# How long does a Brownian bead take to leave a shallow optical trap?

I model a polystyrene bead in an optical trap as an overdamped Brownian particle that moves along one axis in the well

$$V(x)=-U_0\,e^{-2x^2/w^2},\qquad U_0=3k_BT .$$

The bead starts at the centre, and I want the mean time it takes to get out. This potential has no barrier top, so I have no barrier curvature to put into a rate formula, and I do not want to assume that the well is deep.

Can the mean time be found directly from the diffusion equation? How does it depend on the point at which I count the bead as gone? And is it just the free diffusion time multiplied by $e^{3}$?

## Answer

The mean time is a double integral of Boltzmann factors, equation (6) below, which holds for a well of any depth. It keeps growing as the exit point is moved outwards, and for your trap it is less than $e^3$ times the free diffusion time.

**Premises and conventions.** The particle moves on a finite interval $a\le x\le b$ in a time-independent, continuously differentiable potential $V(x)$. Its motion is overdamped: it has no inertia, its friction coefficient $\gamma$ is constant, and it is driven by white thermal noise at temperature $T$. With $\beta=1/k_BT$, the Einstein relation gives the diffusion coefficient $D=k_BT/\gamma$. The probability density $p(x,t)$ then obeys the Smoluchowski equation

$$\partial_t p=-\partial_x J,\qquad J=-D\left(\partial_x p+\beta V'p\right)=-D\,e^{-\beta V}\partial_x\!\left(e^{\beta V}p\right). \tag{1}$$

A prime denotes a derivative with respect to position, and the current $J$ is positive towards larger $x$.

The particle starts at $x_0$, so $p(x,0)=\delta(x-x_0)$. The end $a$ is **reflecting**, $J(a,t)=0$. The end $b$ is **absorbing**, $p(b,t)=0$, which means that the particle is removed when it first gets there. The mean time of that first arrival is the mean first-passage time $\tau(x_0)$. A start on the reflecting wall means the limit $x_0\to a$.

### Problem 1. The mean time from the survival probability

*Let $S(t)=\int_a^b p(x,t)\,dx$. Show that if $\int_0^\infty S\,dt$ converges, the particle is absorbed with probability one and this integral equals $\tau$.*

**Solution.** $S(t)$ is the probability that the particle has not yet reached $b$ at time $t$. It starts at $S(0)=1$ and cannot increase. Integrating (1) over the interval gives

$$\frac{dS}{dt}=J(a,t)-J(b,t)=-J(b,t),$$

so the probability density of the arrival time, $-dS/dt$, is the current into the absorbing end. Its first moment up to a time $t_1$ follows from an integration by parts:

$$\int_0^{t_1}t\left(-\frac{dS}{dt}\right)dt=-t_1S(t_1)+\int_0^{t_1}S\,dt .$$

Because $S$ does not increase,

$$0\le \frac{t_1}{2}\,S(t_1)\le\int_{t_1/2}^{t_1}S\,dt ,$$

and the right side tends to zero as $t_1\to\infty$ if the integral of $S$ converges. Hence $t_1S(t_1)\to0$. In particular $S\to0$, so absorption has probability one, and

$$\tau(x_0)=\int_0^\infty S(t)\,dt . \tag{2}$$

### Problem 2. The backward equation

*Find a differential equation in the starting point, with boundary conditions, whose solution is $\tau$. Do so without solving (1).*

**Solution.** Take a twice continuously differentiable function $f(x)$ and follow its integral against $p$ in time. Equation (1) and one integration by parts give

$$\frac{d}{dt}\int_a^b f\,p\,dx=-\big[fJ\big]_a^b+\int_a^b f'J\,dx .$$

Insert the last form of $J$ from (1) and integrate by parts again:

$$\frac{d}{dt}\int_a^b f\,p\,dx=-\big[fJ+Df'p\big]_a^b+\int_a^b p\;\mathcal L^\dagger f\,dx , \tag{3}$$

where

$$\mathcal L^\dagger f=D\,e^{\beta V}\frac{d}{dx}\!\left(e^{-\beta V}\frac{df}{dx}\right)=Df''-D\beta V'f' .$$

Of the four boundary terms, those containing $J(a,t)$ and $p(b,t)$ vanish. The two that remain are

$$-f(b)\,J(b,t)+D\,f'(a)\,p(a,t),$$

and they vanish too if we choose $f(b)=0$ and $f'(a)=0$.

Suppose that $f$ also satisfies $\mathcal L^\dagger f=-1$; Problem 3 constructs such a function. The right side of (3) is then $-S(t)$. Integrating from $0$ to $t_1$ with the initial condition gives

$$\int_0^{t_1}S\,dt=f(x_0)-\int_a^b f(x)\,p(x,t_1)\,dx .$$

The last integral is at most $S(t_1)\max|f|$ in magnitude. The left side is therefore bounded for all $t_1$, and since it does not decrease, it converges. By Problem 1, $S(t_1)\to0$, so the last integral tends to zero, and (2) gives $\tau(x_0)=f(x_0)$.

The mean first-passage time is thus finite and solves the **backward equation**

$$D\,e^{\beta V}\frac{d}{dx}\!\left(e^{-\beta V}\frac{d\tau}{dx}\right)=-1,\qquad \tau'(a)=0,\qquad \tau(b)=0 . \tag{4}$$

Here $x$ stands for the starting point. The reflecting wall, a condition of zero current for $p$, has become a condition of zero slope for $\tau$, whatever the force at the wall.

### Problem 3. The double integral

*(a) Solve (4) for an arbitrary potential. (b) Show that mean times add along the way to the exit. (c) Bound $\tau(a)$ for a potential that does not decrease between $a$ and $b$.*

**Solution.** (a) Multiply (4) by $e^{-\beta V}/D$ and integrate from $a$ to $y$. The contribution from the lower limit vanishes because $\tau'(a)=0$, which leaves

$$\tau'(y)=-\frac1D\,e^{\beta V(y)}\int_a^y e^{-\beta V(z)}\,dz . \tag{5}$$

Now integrate from $x_0$ to $b$. With $\tau(b)=0$ the left side becomes $-\tau(x_0)$, so

$$\boxed{\;\tau(x_0)=\frac1D\int_{x_0}^b dy\;e^{\beta V(y)}\int_a^y dz\;e^{-\beta V(z)}\;} \tag{6}$$

Each step can be reversed, so (6) satisfies (4) and is the function required in Problem 2. The two boundary conditions have fixed both constants of integration, so the solution is unique.

The integrand is $e^{\beta[V(y)-V(z)]}$, which is unchanged when a constant is added to $V$. It is largest for pairs in which $z$ lies low in the potential and $y$, nearer to the exit, lies high. The inner integral starts at the wall $a$ and not at $x_0$, so the region behind the starting point contributes to the time.

(b) The inner integral contains neither $x_0$ nor $b$. Splitting the outer integral at a point $c$ between them gives

$$\tau(x_0\to b)=\tau(x_0\to c)+\tau(c\to b),$$

with the same reflecting wall in all three terms. The last term includes any excursions back to the left of $c$.

(c) Put $L=b-a$ and $\Delta V=V(b)-V(a)$. For $x_0=a$ the region of integration is the triangle $a\le z\le y\le b$, of area $L^2/2$. If $V$ does not decrease, then $0\le V(y)-V(z)\le\Delta V$ on this triangle, and

$$\frac{L^2}{2D}\le\tau(a)\le\frac{L^2}{2D}\,e^{\beta\Delta V}. \tag{7}$$

For $\Delta V>0$ both inequalities are strict, because the continuous integrand takes the value $1$ on the line $z=y$ and the value $e^{\beta\Delta V}$ at the corner $z=a$, $y=b$.

### Problem 4. Where the time is spent

*Let $G(z|x_0)\,dz$ be the mean time that the particle spends between $z$ and $z+dz$ before absorption, so that $G(z|x_0)=\int_0^\infty p(z,t)\,dt$. Find $G$, and show that $\tau$ is a steady population divided by a flux.*

**Solution.** Repeat Problems 2 and 3 with $\mathcal L^\dagger f=-g$, where $g$ is any continuous function and $f$ has the same boundary conditions as before. Integrating (3) over all times gives

$$f(x_0)=\int_a^b g(z)\,G(z|x_0)\,dz .$$

The two integrations of Problem 3 give

$$f(x_0)=\frac1D\int_{x_0}^b dy\;e^{\beta V(y)}\int_a^y dz\;e^{-\beta V(z)}g(z).$$

Exchange the order of integration. At fixed $z$, the variable $y$ has to exceed both $z$ and $x_0$. Since the two expressions for $f(x_0)$ agree for every $g$,

$$G(z|x_0)=\frac{e^{-\beta V(z)}}{D}\int_{\max(z,x_0)}^b e^{\beta V(y)}\,dy . \tag{8}$$

The choice $g=1$ gives $\tau=\int_a^b G\,dz$, which is (6) with the integrations in the opposite order. Behind the starting point $G$ is proportional to the Boltzmann factor. Ahead of it, the Boltzmann factor is multiplied by an integral that falls to zero at the exit.

The current belonging to $G$ follows from (1):

$$-D\,e^{-\beta V}\partial_z\!\left(e^{\beta V}G\right)=\begin{cases}0,&z<x_0,\\ 1,&z>x_0.\end{cases}$$

If independent particles are injected at $x_0$ at a constant rate $j$, adding up the contributions of all earlier injection times gives the steady density $jG$. This density carries the flux $j$ into the exit and contains $N=j\tau$ particles. The escape rate defined as flux over population is therefore $j/N=1/\tau$.

### Problem 5. Free diffusion and constant drift

*Put $a=0$ and $b=L$. Evaluate (6) (a) for $V=0$ and (b) for a constant drift velocity $v$, counted positive towards the exit. (c) Apply the result to an ion of charge $+e$ that crosses a model gate oxide in a uniform field, starting at a reflecting interface and ending at an absorbing one. Assume a thickness of 10 nm and a diffusion coefficient of 1 nm²/s, and take a temperature of 300 K and a voltage of 0.1 V of either sign.*

**Solution.** (a) The inner integral equals $y$, so

$$\tau(x_0)=\frac{L^2-x_0^2}{2D},\qquad \tau(0)=\frac{L^2}{2D}. \tag{9}$$

The lower bound in (7) is thus the free diffusion time.

(b) A drift $v$ requires the force $\gamma v$, so $V=-\gamma vx$ and $\beta V=-vx/D$. The inner integral is $(D/v)(e^{vy/D}-1)$, and

$$\tau(x_0)=\frac1v\int_{x_0}^L\left(1-e^{-vy/D}\right)dy=\frac{L-x_0}{v}-\frac{D}{v^2}\left(e^{-vx_0/D}-e^{-vL/D}\right).$$

For a start at the reflecting wall,

$$\tau(0)=\frac Lv-\frac{D}{v^2}\left(1-e^{-vL/D}\right)=\frac{L^2}{D}\,\frac{P-1+e^{-P}}{P^2}, \tag{10}$$

where the Péclet number $P=vL/D=\beta[V(0)-V(L)]$ is the drop in potential energy in units of $k_BT$. Three limits follow.

- For $P\to0$, expanding the exponential gives $\tau(0)=(L^2/2D)(1-P/3+\dots)$, which joins on to (9).
- For $P\to+\infty$, the ratio of $\tau(0)$ to the drift time $L/v$ tends to one.
- For $P\to-\infty$, the particle climbs a ramp of height $\Delta V=|P|k_BT$, and $\tau(0)\sim(D/v^2)\,e^{\beta\Delta V}$. An Arrhenius factor has appeared, with a prefactor that depends on the slope of the ramp.

Here and below, $\sim$ means that the ratio of the two sides tends to one.

(c) If the electric potential falls by $\Phi$ from the reflecting to the absorbing interface, then $P=e\Phi/k_BT$, and the given voltage makes $|P|$ equal to 3.87. Without a field, (9) gives a crossing time of 50 s for this model. From (10), the time is 19.3 s when the field pushes the ion towards the exit and 287 s when it pushes the ion back.

### Problem 6. A symmetric well with two exits

*A particle starts at the centre of an even potential, $V(-x)=V(x)$, and is absorbed at $x=\pm b$. (a) Show that (6) still applies. (b) Evaluate it for the parabola $V=U_0x^2/b^2$ as a power series in $u=\beta U_0$. (c) Find the limit of a deep well.*

**Solution.** (a) Now $p$ vanishes at both ends, so the boundary terms in (3) vanish if $f(-b)=f(b)=0$. The argument of Problem 2 then goes through with these two conditions.

Consider (6) with $a=0$, and let $x_0$ range over the whole interval from $-b$ to $b$. The inner integral is an odd function of $y$, and $e^{\beta V(y)}$ is even, so the integrand of the outer integral is odd. The result is therefore even in $x_0$. It vanishes at $b$, hence also at $-b$, and it solves the differential equation in (4). Two symmetric exits are thus equivalent to one exit and a reflecting wall at the centre:

$$\tau(0)=\frac1D\int_0^b dy\;e^{\beta V(y)}\int_0^y dz\;e^{-\beta V(z)} . \tag{11}$$

Both exits are already included, so no further factor of $1/2$ is needed. The same reasoning with an even function $g$ shows that (8), with $a=0$, counts the time spent near $z$ and near $-z$ together.

(b) With $\xi=y/b$ and $\zeta=z/b$,

$$\tau(0)=\frac{b^2}{D}\int_0^1\varphi(\xi)\,d\xi,\qquad \varphi(\xi)=e^{u\xi^2}\int_0^\xi e^{-u\zeta^2}\,d\zeta .$$

Differentiation gives $\varphi'=1+2u\xi\varphi$ with $\varphi(0)=0$. Inserting $\varphi=\sum_{n\ge0}c_n\xi^{2n+1}$ yields $c_0=1$ and $(2n+1)c_n=2u\,c_{n-1}$, so

$$c_n=\frac{(2u)^n}{(2n+1)!!},\qquad (2n+1)!!=1\cdot3\cdots(2n+1).$$

The ratio of successive coefficients tends to zero, so the series converges for every $u$ and can be integrated term by term:

$$\tau(0)=\frac{b^2}{2D}\,M(u),\qquad M(u)=\sum_{n=0}^\infty\frac{(2u)^n}{(n+1)\,(2n+1)!!}=1+\frac u3+\frac{4u^2}{45}+\dots \tag{12}$$

$M$ is the factor by which the well lengthens the free diffusion time.

(c) The inner integral equals $\tfrac12\sqrt{\pi/u}\,\operatorname{erf}(\sqrt u\,\xi)$. Substituting $\xi=1-s/2u$ gives

$$M(u)=\frac{\sqrt\pi\,e^u}{2u^{3/2}}\int_0^{2u}e^{-s+s^2/4u}\,\operatorname{erf}\!\left[\sqrt u\left(1-\frac{s}{2u}\right)\right]ds .$$

On the range of integration $s^2/4u\le s/2$, so the integrand is bounded by $e^{-s/2}$. At fixed $s$ it tends to $e^{-s}$ as $u\to\infty$. By dominated convergence the integral tends to one, and

$$M(u)\sim\frac{\sqrt\pi}{2}\,\frac{e^u}{u^{3/2}} . \tag{13}$$

At $u=3$ the series (12) gives 3.79, while (13) gives 3.43, which is 9.5 % too low. The bare factor $e^u$ is 20.1, larger than the series by a factor of 5.30.

### Problem 7. The bead in the trap

*Model the polystyrene bead as a sphere of assumed radius 0.5 µm in a liquid of assumed viscosity $\eta$ equal to 0.001 Pa s, at 300 K. It moves along one axis in $V=-U_0e^{-2x^2/w^2}$, with $u=\beta U_0=3$ and an assumed width $w$ of 1 µm.*

*(a) Find the mean time to go from the centre to $|x|=b$. (b) Find how it grows for large $b$. (c) With the exit at $b=2w$, find where the time is spent. (d) Compare with a parabola of the same depth and curvature.*

**Solution.** (a) For a sphere of radius $R$ with a no-slip surface, in creeping flow through an unbounded Newtonian liquid, Stokes' law gives $\gamma=6\pi\eta R$. The friction coefficient of the model is then 9.42 × 10⁻⁹ kg/s, and $D=k_BT/\gamma$ is 0.439 µm²/s. The time scale $w^2/D$ is 2.28 s.

The potential is even, so (11) applies. Write $\tau_b$ for the mean time from the centre to $|x|=b$, and now measure lengths in units of $w$:

$$\tau_b=\frac{w^2}{D}\,K\!\left(\frac bw\right),\qquad K(\lambda)=\int_0^\lambda d\xi\;\exp\!\left(-u\,e^{-2\xi^2}\right)\int_0^\xi d\zeta\;\exp\!\left(u\,e^{-2\zeta^2}\right). \tag{14}$$

At fixed $u$ and $b/w$, the time is proportional to $\eta Rw^2/k_BT$, so the values of $K$ carry over to other choices of the assumed parameters. The energy climbed on the way to the exit is $\Delta V=U_0(1-e^{-2b^2/w^2})$. Numerical integration of (14) gives:

| $b/w$ | $\beta\Delta V$ | $K$ | $\tau_b$ (s) | free time $b^2/2D$ (s) | ratio of the times |
|---|---|---|---|---|---|
| 1 | 2.594 | 1.77 | 4.02 | 1.14 | 3.53 |
| 3/2 | 2.967 | 5.52 | 12.6 | 2.56 | 4.91 |
| 2 | 2.999 | 10.1 | 23.0 | 4.55 | 5.06 |
| 3 | 3.000 | 20.2 | 45.9 | 10.2 | 4.48 |

Each ratio lies between $1$ and $e^{\beta\Delta V}$, as (7) requires. By (11), the ratio is the average of $e^{\beta[V(y)-V(z)]}$ over the triangle $0\le z\le y\le b$. Multiplying the free time by $e^3$ would replace this average by an upper bound on the integrand.

(b) Differentiate (11) with respect to the exit point, and separate from the inner integral the part that a flat potential would give:

$$D\,\frac{d\tau_b}{db}=e^{\beta V(b)}\left[b+\int_0^b\left(e^{-\beta V(z)}-1\right)dz\right].$$

As $b\to\infty$, the remaining integral tends to a length $\ell$. Expanding the exponential in powers of $u$ and integrating each Gaussian gives

$$\ell=\int_0^\infty\left(e^{-\beta V}-1\right)dz=w\sqrt{\frac\pi8}\;\sum_{n=1}^\infty\frac{u^n}{n!\,\sqrt n}. \tag{15}$$

This is the length of flat track whose Boltzmann weight equals the extra weight of one half of the well. For $u=3$ it is 7.54 times $w$.

The product $b\,(e^{\beta V(b)}-1)$ tends to zero, so the difference between $D\,d\tau_b/db$ and $b+\ell$ tends to zero as well. For two exits $b_1<b_2$ far outside the well, this gives

$$\tau_{b_2}-\tau_{b_1}\simeq\frac{(b_2+\ell)^2-(b_1+\ell)^2}{2D}. \tag{16}$$

Between $2w$ and $3w$, (16) gives 22.85 s and the full integral (14) gives 22.84 s. The two agree to better than one part in a thousand.

Equation (16) has the form of the free result (9), with the reflecting wall moved back by $\ell$. The mean time therefore has no plateau as $b$ grows, and its ratio to $b^2/2D$ tends to one as $b\to\infty$. An escape time for this trap has to be quoted together with its exit point. We choose $b=2w$, where the potential lies 0.0010 $k_BT$ below its value at infinity.

Compared with the free time $b^2/2D$ and with $e^3$ times that time, the mean time $\tau_b$ in the trap lies between the two, as the plot shows for $u=3$, $w$ = 1 µm and $D$ = 0.439 µm²/s. The points are the four values of (14) from the table, and the curve through the point at $2w$ is (16) with $b_1=2w$. This distant-exit form falls short at $b=w$ but follows the points from $3w/2$ on, and it keeps rising as it slowly approaches the free time.

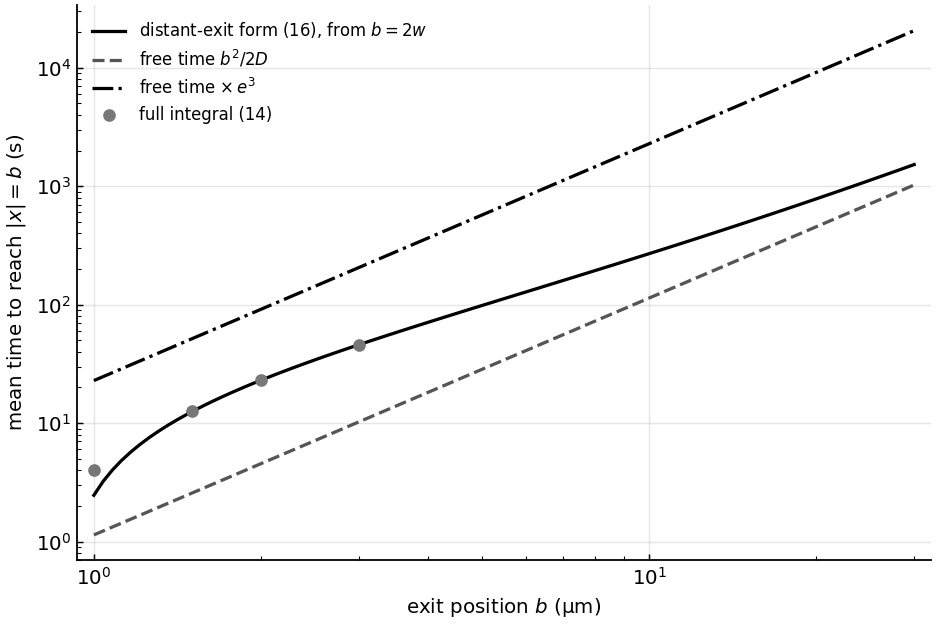

(c) By (8), the mean time spent in the region $|x|<w$ before absorption at $2w$ is

$$\tau_{\rm in}=\frac1D\int_0^w dz\;e^{-\beta V(z)}\int_z^{2w}dy\;e^{\beta V(y)} .$$

This comes to 21.8 s, or 94.5 % of $\tau_{2w}$. For a free particle $G=(2w-z)/D$, and the same region takes three quarters of the time.

The bead first reaches $|x|=w$ after a mean time $\tau_w$ of 4.02 s. By the addition rule of Problem 3, a further 19.0 s pass on average before it reaches $2w$. All the time before the first arrival at $w$ is spent inside the region, so the mean time spent there afterwards is $\tau_{\rm in}-\tau_w$, which is 17.7 s. The bead thus spends 93.3 % of the second stage back inside $|x|<w$.

(d) Near the centre, $V=-U_0+2U_0x^2/w^2+\dots$, so the trap has the stiffness $4U_0/w^2$, here 4.97 × 10⁻⁸ N/m. The parabola with this curvature has climbed by $U_0$ at $|x|=w/\sqrt2$. With the exits placed there, (12) gives the time $(w^2/4D)\,M(3)$, which is 2.15 s. The Gaussian well with its exits at $2w$ has the same stiffness and, to within a thousandth, the same climb, yet its mean time is 10.7 times as long. Depth and stiffness therefore do not determine the escape time; (6) needs the potential along the whole way to the exit.

For overdamped motion along one axis with the assumed radius, viscosity and width, the bead starting at the centre of the $3k_BT$ trap first reaches $|x|=2w$ after a mean time of **23.0 s**. That is 5.06 times the 4.55 s it would need to diffuse the same distance with the trap switched off.